## Bartlett's theorem: no pure power series at the three-particle coalescence

### Premises and statement

Two nonrelativistic electrons move in the field of a fixed point nucleus of charge $Z$ at the origin. Atomic units are used, with lengths in bohr and energies in hartree. The electrons are at $\mathbf r_1$ and $\mathbf r_2$, and their separation $r_{12}=|\mathbf r_1-\mathbf r_2|$ is written $u$. The Schrödinger equation is

$$
L\psi=2(V-E)\psi,\qquad L=\nabla_1^2+\nabla_2^2,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{\lambda}{u}. \tag{1}
$$

The coupling constant is $\lambda=1$ for the physical repulsion. It is kept as a symbol so that the origin of each term can be followed.

An S state is unchanged by a simultaneous rotation of both position vectors. Its spatial wave function therefore depends on the sides $r_1$, $r_2$, $u$ of the triangle formed by the three particles. The nondegenerate triangles fill the open region $|r_1-r_2|<u<r_1+r_2$, in which the three sides are independent variables. The three-particle coalescence is the point $r_1=r_2=u=0$.

A *pure power series* is a sum

$$
\psi=\sum_{i,j,k\ge 0}c_{ijk}\,r_1^{\,i}\,r_2^{\,j}\,u^{k} \tag{2}
$$

over non-negative integers $i,j,k$ that converges absolutely when all three variables are smaller in magnitude than some positive radius. Within that radius it may be differentiated term by term. No symmetry under exchange of the electrons is assumed.

**Theorem (Bartlett).** If $Z\lambda\neq0$, no pure power series with $c_{000}\neq0$ satisfies Eq. (1) near the three-particle coalescence, whatever the value of $E$.

### The kinetic operator in the three distances

Let $\hat{\mathbf u}=(\mathbf r_1-\mathbf r_2)/u$. The gradients and Laplacians of the distances with respect to the first electron are

$$
\nabla_1r_1=\hat{\mathbf r}_1,\qquad \nabla_1u=\hat{\mathbf u},\qquad \nabla_1^2r_1=\frac{2}{r_1},\qquad \nabla_1^2u=\frac{2}{u}.
$$

Write $\partial_1$, $\partial_2$, $\partial_u$ for the partial derivatives with respect to $r_1$, $r_2$, $u$. The chain rule gives $\nabla_1\psi=\hat{\mathbf r}_1\,\partial_1\psi+\hat{\mathbf u}\,\partial_u\psi$, and the divergence of this vector is

$$
\nabla_1^2\psi=\left(\partial_1^2+\frac{2}{r_1}\partial_1+\partial_u^2+\frac2u\partial_u+2\,\hat{\mathbf r}_1\!\cdot\hat{\mathbf u}\;\partial_1\partial_u\right)\psi .
$$

For the second electron the same steps apply with $\nabla_2u=-\hat{\mathbf u}$. The two scalar products are the cosines of the interior angles $\theta_1$ and $\theta_2$ of the triangle at the electrons. By the law of cosines,

$$
\cos\theta_1=\hat{\mathbf r}_1\!\cdot\hat{\mathbf u}=\frac{r_1^2+u^2-r_2^2}{2r_1u},\qquad
\cos\theta_2=-\hat{\mathbf r}_2\!\cdot\hat{\mathbf u}=\frac{r_2^2+u^2-r_1^2}{2r_2u}. \tag{3}
$$

Adding the two Laplacians gives

$$
L=\partial_1^2+\frac{2}{r_1}\partial_1+\partial_2^2+\frac{2}{r_2}\partial_2+2\partial_u^2+\frac4u\partial_u+2\cos\theta_1\,\partial_1\partial_u+2\cos\theta_2\,\partial_2\partial_u . \tag{4}
$$

### Separation by degree

Insert the series (2) into Eq. (1) and multiply by $r_1r_2u$. By Eqs. (3) and (4) this removes every denominator, so the difference of the two sides becomes a convergent power series. A power series that vanishes on an open set has all its coefficients equal to zero. After dividing again by $r_1r_2u$, we may therefore compare the coefficients of distinct monomials, including those with negative exponents.

Let $\psi_n$ be the sum of the terms of (2) with $i+j+k=n$. It is a homogeneous polynomial of degree $n$. The operator $L$ lowers the degree by two, and multiplication by $V$ lowers it by one. The terms of degree $n-2$ in Eq. (1) thus give

$$
L\psi_n=2\left(V\psi_{n-1}-E\psi_{n-2}\right),\qquad \psi_{-1}=\psi_{-2}=0. \tag{5}
$$

We call this the equation of order $n$. For $n=0$ it is satisfied by any constant. Since Eq. (1) is linear and $c_{000}\ne0$, we normalize to $\psi_0=c_{000}=1$.

### First order

For $\psi_1=c_{100}r_1+c_{010}r_2+c_{001}u$ all second partial derivatives in Eq. (4) vanish, and Eq. (5) reads

$$
\frac{2c_{100}}{r_1}+\frac{2c_{010}}{r_2}+\frac{4c_{001}}{u}=-\frac{2Z}{r_1}-\frac{2Z}{r_2}+\frac{2\lambda}{u}.
$$

Three distinct monomials give three equations for three unknowns, with the solution

$$
c_{100}=c_{010}=-Z,\qquad c_{001}=\frac\lambda2,\qquad \psi_1=-Z(r_1+r_2)+\frac{\lambda}{2}u. \tag{6}
$$

For $\lambda=1$ these are the cusp values $-Z$, $-Z$ and $\tfrac12$. Each makes a singular term of the kinetic energy cancel one Coulomb singularity. No free parameter remains at this order.

### Second order

The equation of order two is $L\psi_2=S$, with the source $S=2\left(V\psi_1-E\right)$. Multiplying out with Eq. (6) gives

$$
S=K+2Z^2\left(\frac{r_1}{r_2}+\frac{r_2}{r_1}\right)-Z\lambda\left(\frac{u}{r_1}+\frac{u}{r_2}+\frac{2r_1}{u}+\frac{2r_2}{u}\right), \tag{7}
$$

where $K=4Z^2+\lambda^2-2E$. The terms proportional to $Z\lambda$ arise in two ways: the nuclear attraction multiplies the electron–electron cusp term, and the repulsion multiplies the nuclear cusp terms.

The general quadratic polynomial is

$$
\psi_2=c_{200}r_1^2+c_{020}r_2^2+c_{002}u^2+c_{110}r_1r_2+c_{101}r_1u+c_{011}r_2u .
$$

Equation (4) acts on its six monomials as follows:

$$
\begin{aligned}
&Lr_1^2=Lr_2^2=6,\qquad Lu^2=12,\qquad L(r_1r_2)=\frac{2r_2}{r_1}+\frac{2r_1}{r_2},\\
&L(r_1u)=\frac{2u}{r_1}+\frac{4r_1}{u}+2\cos\theta_1=\frac{3u}{r_1}+\frac{5r_1}{u}-\frac{r_2^2}{r_1u},\\
&L(r_2u)=\frac{2u}{r_2}+\frac{4r_2}{u}+2\cos\theta_2=\frac{3u}{r_2}+\frac{5r_2}{u}-\frac{r_1^2}{r_2u}.
\end{aligned} \tag{8}
$$

Comparing coefficients in $L\psi_2=S$ gives the complete set of conditions at this order.

| Monomial | Condition |
|---|---|
| $1$ | $6c_{200}+6c_{020}+12c_{002}=K$ |
| $r_1/r_2$ and $r_2/r_1$ | $2c_{110}=2Z^2$ |
| $u/r_1$ | $3c_{101}=-Z\lambda$ |
| $r_1/u$ | $5c_{101}=-2Z\lambda$ |
| $r_2^2/(r_1u)$ | $-c_{101}=0$ |
| $u/r_2$ | $3c_{011}=-Z\lambda$ |
| $r_2/u$ | $5c_{011}=-2Z\lambda$ |
| $r_1^2/(r_2u)$ | $-c_{011}=0$ |

The first two rows can be satisfied for any $E$. The next three, which hold the terms linear in $Z$, demand simultaneously

$$
c_{101}=-\frac{Z\lambda}{3},\qquad c_{101}=-\frac{2Z\lambda}{5},\qquad c_{101}=0, \tag{9}
$$

and the last three demand the same of $c_{011}$. For $Z\lambda\neq0$ any two of these values differ. The energy does not appear in them. Nor can a higher term of the series alter them, because $L\psi_n$ has degree $n-2$ and contributes nothing of degree zero when $n>2$. The assumed series therefore does not exist, which proves the theorem.

The premise $Z\lambda\ne0$ cannot be dropped. For $\lambda=0$ the function $e^{-Z(r_1+r_2)}$ is a pure power series and solves Eq. (1) with $E=-Z^2$.

### The obstruction involves all three particles

To locate the failure, consider the defect $\Delta=L\psi_2-S$ of an arbitrary quadratic polynomial. Put

$$
c_{110}=Z^2+d_0,\qquad c_{101}=-\tfrac12Z\lambda+d_1,\qquad c_{011}=-\tfrac12Z\lambda+d_2 .
$$

With the forms of Eq. (8) that contain the cosines, the defect becomes

$$
\Delta=d_0L(r_1r_2)+d_1L(r_1u)+d_2L(r_2u)+C-Z\lambda\,G, \tag{10}
$$

where $C=6c_{200}+6c_{020}+12c_{002}-K$ is a constant and $G=\cos\theta_1+\cos\theta_2$.

The cosines are bounded, so the singularities of $\Delta$ can be read off. As $r_1\to0$ at fixed $r_2$, the distance $u$ tends to $r_2$, and $r_1\Delta\to2(d_0+d_1)r_2$. In the same way $r_2\Delta\to2(d_0+d_2)r_1$ as $r_2\to0$. As $u\to0$ the two radii become equal, and $u\Delta\to4(d_1+d_2)r_1$. A defect that is bounded at all three two-particle coalescences thus requires

$$
d_0+d_1=d_0+d_2=d_1+d_2=0,
$$

whose unique solution is $d_0=d_1=d_2=0$. A polynomial can therefore cancel all the two-particle singularities at this order. What it leaves is $\Delta=C-Z\lambda G$.

Let $x=\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$, so that $u^2=r_1^2+r_2^2-2r_1r_2x$. Adding the two cosines of Eq. (3) gives

$$
G=\frac{(r_1+r_2)\left[u^2-(r_1-r_2)^2\right]}{2r_1r_2u}=\frac{(r_1+r_2)(1-x)}{u}. \tag{11}
$$

This function depends on the shape of the triangle and is independent of its size. We have $G=2$ when the nucleus lies on the segment between the electrons, and $G=0$ when the electrons lie at different distances on one ray from the nucleus. No constant $C$ cancels it. As the triangle shrinks to a point, the defect keeps a value that depends on the direction of approach.

### The term that replaces the polynomial

We now drop the requirement that $\psi_2$ be a polynomial and write

$$
\psi_2=Z^2r_1r_2-\tfrac12Z\lambda(r_1+r_2)u+w .
$$

By Eqs. (7) and (8), the equation of order two reduces to

$$
Lw=K+Z\lambda\,G. \tag{12}
$$

**Hyperspherical coordinates.** Set $r_1=R\cos\alpha$ and $r_2=R\sin\alpha$, with $0\le\alpha\le\pi/2$. For rotation-invariant functions the volume element is proportional to $r_1^2r_2^2\,dr_1\,dr_2\,dx=R^5\cos^2\alpha\,\sin^2\alpha\,dR\,d\alpha\,dx$. The normalized average over the unit sphere $R=1$ of the six-dimensional configuration space is therefore

$$
\langle F\rangle=\frac8\pi\int_0^{\pi/2}d\alpha\,\cos^2\alpha\,\sin^2\alpha\int_{-1}^1dx\,F. \tag{13}
$$

The operator $L$ is the six-dimensional Laplacian, so $L=\partial_R^2+(5/R)\,\partial_R+\Lambda/R^2$, where $\Lambda$ is the Laplace–Beltrami operator of that sphere. A homogeneous function of degree two has the form $R^2g$, with $g$ defined on the sphere, and obeys

$$
L(R^2g)=(\Lambda+12)\,g .
$$

One such function is

$$
\mathbf r_1\cdot\mathbf r_2=\tfrac12\left(r_1^2+r_2^2-u^2\right)=R^2p,\qquad p=x\sin\alpha\cos\alpha .
$$

Equation (8) gives $L(\mathbf r_1\cdot\mathbf r_2)=\tfrac12(6+6-12)=0$, and hence $(\Lambda+12)p=0$. From Eq. (13), $\langle p\rangle=0$ and $\langle p^2\rangle=1/16$.

**A solvability condition.** Call $g$ admissible if it is twice continuously differentiable away from the sets $r_1=0$, $r_2=0$, $u=0$ and has a bounded gradient. Every quadratic polynomial in the three distances gives an admissible $g$. Remove from the sphere a tube of radius $\eta$ around each of these sets and apply Green's identity to $p$ and $g$. Each set has codimension three, so the boundary of its tube has an area of order $\eta^2$. The boundary integrands are bounded, and the boundary terms vanish as $\eta\to0$. Thus

$$
\langle p\,(\Lambda+12)g\rangle=\langle g\,(\Lambda+12)p\rangle=0. \tag{14}
$$

For $Z\lambda\neq0$, an admissible homogeneous solution of Eq. (12) would consequently require $\langle pG\rangle=0$.

**The averages of $G$.** Both $p$ and $G$ are symmetric under exchange of the electrons, so it suffices to integrate over $\alpha<\pi/4$, where $r_2<r_1$, and to double the result. There the Legendre expansion is $1/u=\sum_l r_2^{\,l}\,r_1^{-l-1}P_l(x)$. Use $1-x=P_0-P_1$ and $x(1-x)=-\tfrac13P_0+P_1-\tfrac23P_2$, together with the orthogonality of the $P_l$ and $\int_{-1}^1P_l^2\,dx=2/(2l+1)$. This gives

$$
\int_{-1}^1\frac{1-x}{u}\,dx=\frac{2(3r_1-r_2)}{3r_1^2},\qquad
\int_{-1}^1\frac{x(1-x)}{u}\,dx=-\frac{2\left(5r_1^2-5r_1r_2+2r_2^2\right)}{15r_1^3}.
$$

Insert these into Eq. (13), using Eq. (11) with $r_1=\cos\alpha$ and $r_2=\sin\alpha$. Term-by-term integration yields

$$
\begin{aligned}
\langle G\rangle&=\frac{32}{3\pi}\int_0^{\pi/4}\left(3r_1^2r_2^2+2r_1r_2^3-r_2^4\right)d\alpha\\
&=\frac{32}{3\pi}\left[\frac{3\pi}{32}+\frac18-\left(\frac{3\pi}{32}-\frac14\right)\right]=\frac4\pi
\end{aligned} \tag{15}
$$

and

$$
\begin{aligned}
\langle pG\rangle&=-\frac{32}{15\pi}\int_0^{\pi/4}\left(5r_1^3r_2^3-3r_1r_2^5+2r_2^6\right)d\alpha\\
&=-\frac{32}{15\pi}\left[\frac5{24}-\frac1{16}+\left(\frac{5\pi}{32}-\frac{11}{24}\right)\right]=-\frac{\pi-2}{3\pi}.
\end{aligned} \tag{16}
$$

The last average is not zero. Hence no admissible homogeneous function of degree two, polynomial or otherwise, solves the equation of order two. This proves the theorem a second time and extends it to a wider class of functions.

**The logarithm.** The missing component along $p$ is supplied by a logarithm of $R$. Since

$$
\left(\partial_R^2+\frac5R\,\partial_R\right)R^2\ln R=12\ln R+8
$$

and $\Lambda p=-12p$, we have $L(R^2p\ln R)=8p$. With $w=R^2g+A\,R^2p\ln R$, Eq. (12) becomes

$$
(\Lambda+12)\,g=K+Z\lambda\,G-8Ap. \tag{17}
$$

Multiply by $p$ and average. Equation (14) gives $0=Z\lambda\langle pG\rangle-A/2$, so that

$$
A=-\frac{2(\pi-2)}{3\pi}\,Z\lambda. \tag{18}
$$

This choice also suffices. By the Fredholm alternative for the self-adjoint operator $\Lambda+12$ on the compact sphere, Eq. (17) has a weak solution if its bounded right side is orthogonal to the kernel of that operator. The kernel consists of the harmonic quadratic forms in the six Cartesian coordinates. Because the right side is rotation invariant, its overlap with any such form equals its overlap with the rotational average of that form. The invariant harmonic forms are spanned by $\mathbf r_1\cdot\mathbf r_2$ and $r_1^2-r_2^2$. Equation (18) secures orthogonality to the first. The second is odd under exchange, whereas the right side is even. The equation of order two is therefore solvable once the term $A\,\mathbf r_1\cdot\mathbf r_2\ln R$ is included.

### The first-order equation of the $1/Z$ expansion

Take the physical repulsion, measure lengths in units of $1/Z$ bohr and energies in units of $Z^2$ hartree. Equation (1) keeps its form, with nuclear charge 1 and $\lambda=1/Z$. From here on the distances are these scaled ones. Define

$$
H_0=-\tfrac12L-\frac1{r_1}-\frac1{r_2},\qquad \phi=e^{-r_1-r_2},\qquad H_0\phi=-\phi .
$$

Expand the ground state as $\psi=\phi+\lambda\chi+\dots$ and its energy as $E=-1+\lambda E_1+\dots$. The terms linear in $\lambda$ give

$$
(H_0+1)\chi=\left(E_1-\frac1u\right)\phi. \tag{19}
$$

Projection on $\phi$ shows that $E_1$ is the expectation value of $1/u$. Each electron has the radial density $4r^2e^{-2r}$, and the angular average of $1/u$ is the reciprocal of the larger radius. Therefore

$$
E_1=32\int_0^\infty dr_1\,r_1e^{-2r_1}\int_0^{r_1}dr_2\,r_2^2e^{-2r_2}=\frac58 .
$$

Suppose that $\chi$ were a pure power series. The function $\phi$ is itself such a series and solves the homogeneous equation, so we may subtract a multiple of it to make the constant term of $\chi$ vanish. The terms of degree $-1$ in Eq. (19) then give $L\chi_1=2/u$, whence $\chi_1=u/2$. The terms of degree zero give

$$
L\chi_2=-2E_1-\left(\frac{u}{r_1}+\frac{u}{r_2}+\frac{2r_1}{u}+\frac{2r_2}{u}\right). \tag{20}
$$

The bracket is the one in Eq. (7), and the contradiction (9) returns with $Z\lambda$ replaced by 1. Equation (19) thus has no pure power series solution, whatever the value of $\chi$ at the origin. By Eq. (18), the coefficient of $\mathbf r_1\cdot\mathbf r_2\ln R$ in $\chi$ is

$$
A_1=-\frac{2(\pi-2)}{3\pi}=2\langle pG\rangle .
$$

### Numerical illustration

We measure how far Eq. (19) is violated at the three-particle coalescence by the trial function

$$
\chi_t=\phi f,\qquad f=\frac u2+bR^2+a\,R^2p\ln R .
$$

For $a=0$ this is a pure power series. The local energy $(H_0+\lambda/u)\psi_t/\psi_t$ of $\psi_t=\phi+\lambda\chi_t$ is $-1+\lambda(E_1+\varepsilon)$ through first order in $\lambda$, where

$$
\varepsilon=\frac{(H_0+1)\chi_t}{\phi}+\frac1u-E_1 .
$$

A solution of Eq. (19) would have $\varepsilon=0$.

The product rule gives $(H_0+1)(\phi f)=\phi\left(-\tfrac12Lf+Df\right)$, with $D=\hat{\mathbf r}_1\cdot\nabla_1+\hat{\mathbf r}_2\cdot\nabla_2$. The required derivatives are $Du=G$, $DR^2=2(r_1+r_2)$ and $D(R^2p)=(r_1+r_2)x$, together with $Lu=4/u$, $LR^2=12$ and $L(R^2p\ln R)=8p$. The terms in $1/u$ cancel, leaving

$$
\varepsilon=\tfrac12G-E_1-6b-4ap+(r_1+r_2)\left[2b+a\,(x\ln R+p)\right].
$$

The last term vanishes as $R\to0$ at fixed shape. By Eq. (15), the limit $\varepsilon_0$ has zero average when $b=(2/\pi-E_1)/6$, which equals 0.00194. With this choice,

$$
\varepsilon_0=\frac12\left(G-\frac4\pi\right)-4ap. \tag{21}
$$

Using $\langle p^2\rangle=1/16$ and $\langle pG\rangle=A_1/2$, its mean square is

$$
\sigma^2(a)=\langle\varepsilon_0^2\rangle=\sigma^2(0)-A_1^2+(a-A_1)^2,\qquad
\sigma^2(0)=\frac14\left(\langle G^2\rangle-\frac{16}{\pi^2}\right). \tag{22}
$$

The minimum lies at $a=A_1$, whose value is −0.2423. Minimizing the residual thus reproduces the coefficient required by the solvability condition. Equation (21) gives the following limits for four shapes of the collapsing triangle.

| Shape | $G$ | $p$ | $\varepsilon_0$ for $a=0$ | $\varepsilon_0$ for $a=A_1$ |
|---|---|---|---|---|
| Nucleus midway between the electrons | 2 | $-1/2$ | 0.363 | -0.121 |
| $r_1=r_2$, right angle at the nucleus | $\sqrt2$ | $0$ | 0.070 | 0.070 |
| Equilateral | $1$ | $1/4$ | -0.137 | 0.106 |
| Electrons on one ray, $r_1=2r_2$ | $0$ | $2/5$ | -0.637 | -0.249 |

Quadrature of Eq. (13) gives the value 1.885 for $\langle G^2\rangle$. The root-mean-square residual is then 0.257 for the pure power series and 0.0856 with the logarithm, which removes 88.9% of the mean square. To return to hartree, $\varepsilon_0$ is multiplied by $Z^2\lambda=Z$. For Li⁺, with nuclear charge 3, the first-order local energy at the coalescence has a root-mean-square spread over directions of 0.771 hartree without the logarithm and 0.257 hartree with it.

The pure power series ($a=0$) and the trial function with the logarithm ($a=A_1$) are compared in the figure, which shows the residual $\varepsilon_0$ of Eq. (21) against the angle $\theta_{12}=\arccos x$ at the nucleus, for triangles collapsing with $r_1=r_2$ and with $r_1=2r_2$. Without the logarithm, $\varepsilon_0$ rises for both ratios from -0.637, with the electrons on one ray, to 0.363, with the nucleus between them. The logarithmic term removes most of this variation, although the residual still depends on the shape of the triangle.

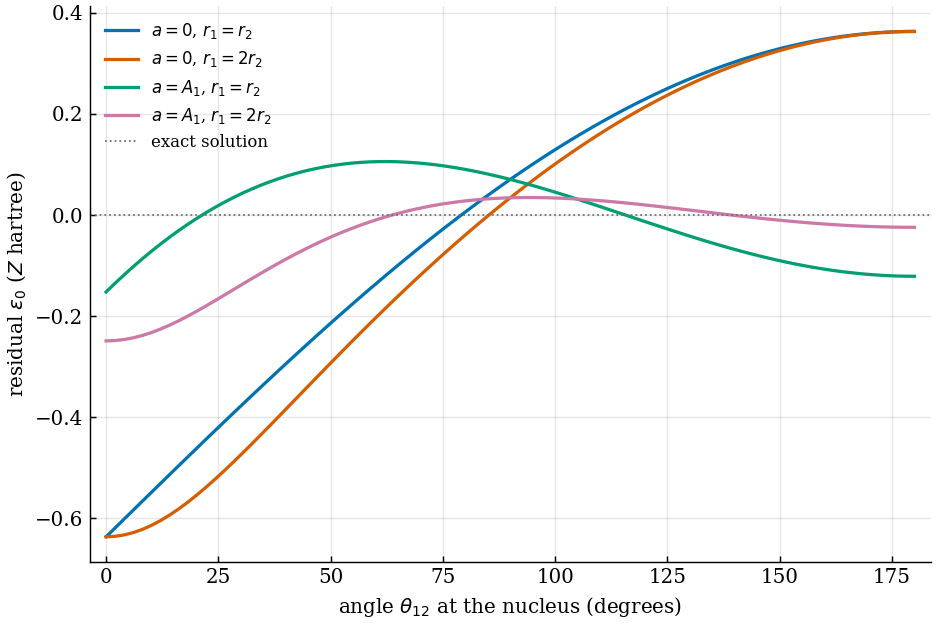

Finally, keep $a=0$ and add any admissible term $R^2g$ to $f$. This changes $\varepsilon_0$ by $-\tfrac12(\Lambda+12)g$, so by Eq. (14) the projection $\langle p\,\varepsilon_0\rangle=A_1/4$ is unaffected. The Cauchy–Schwarz inequality then gives

$$
\langle\varepsilon_0^2\rangle^{1/2}\ge\frac{|\langle p\,\varepsilon_0\rangle|}{\langle p^2\rangle^{1/2}}=|A_1| .
$$

Polynomial terms of higher degree in $f$ do not contribute to the limit $R\to0$. For Li⁺, no number of further powers of $r_1$, $r_2$ and $r_{12}$ of degree two or higher can therefore bring the spread below 0.727 hartree, while the single logarithmic term lowers it to 0.257 hartree.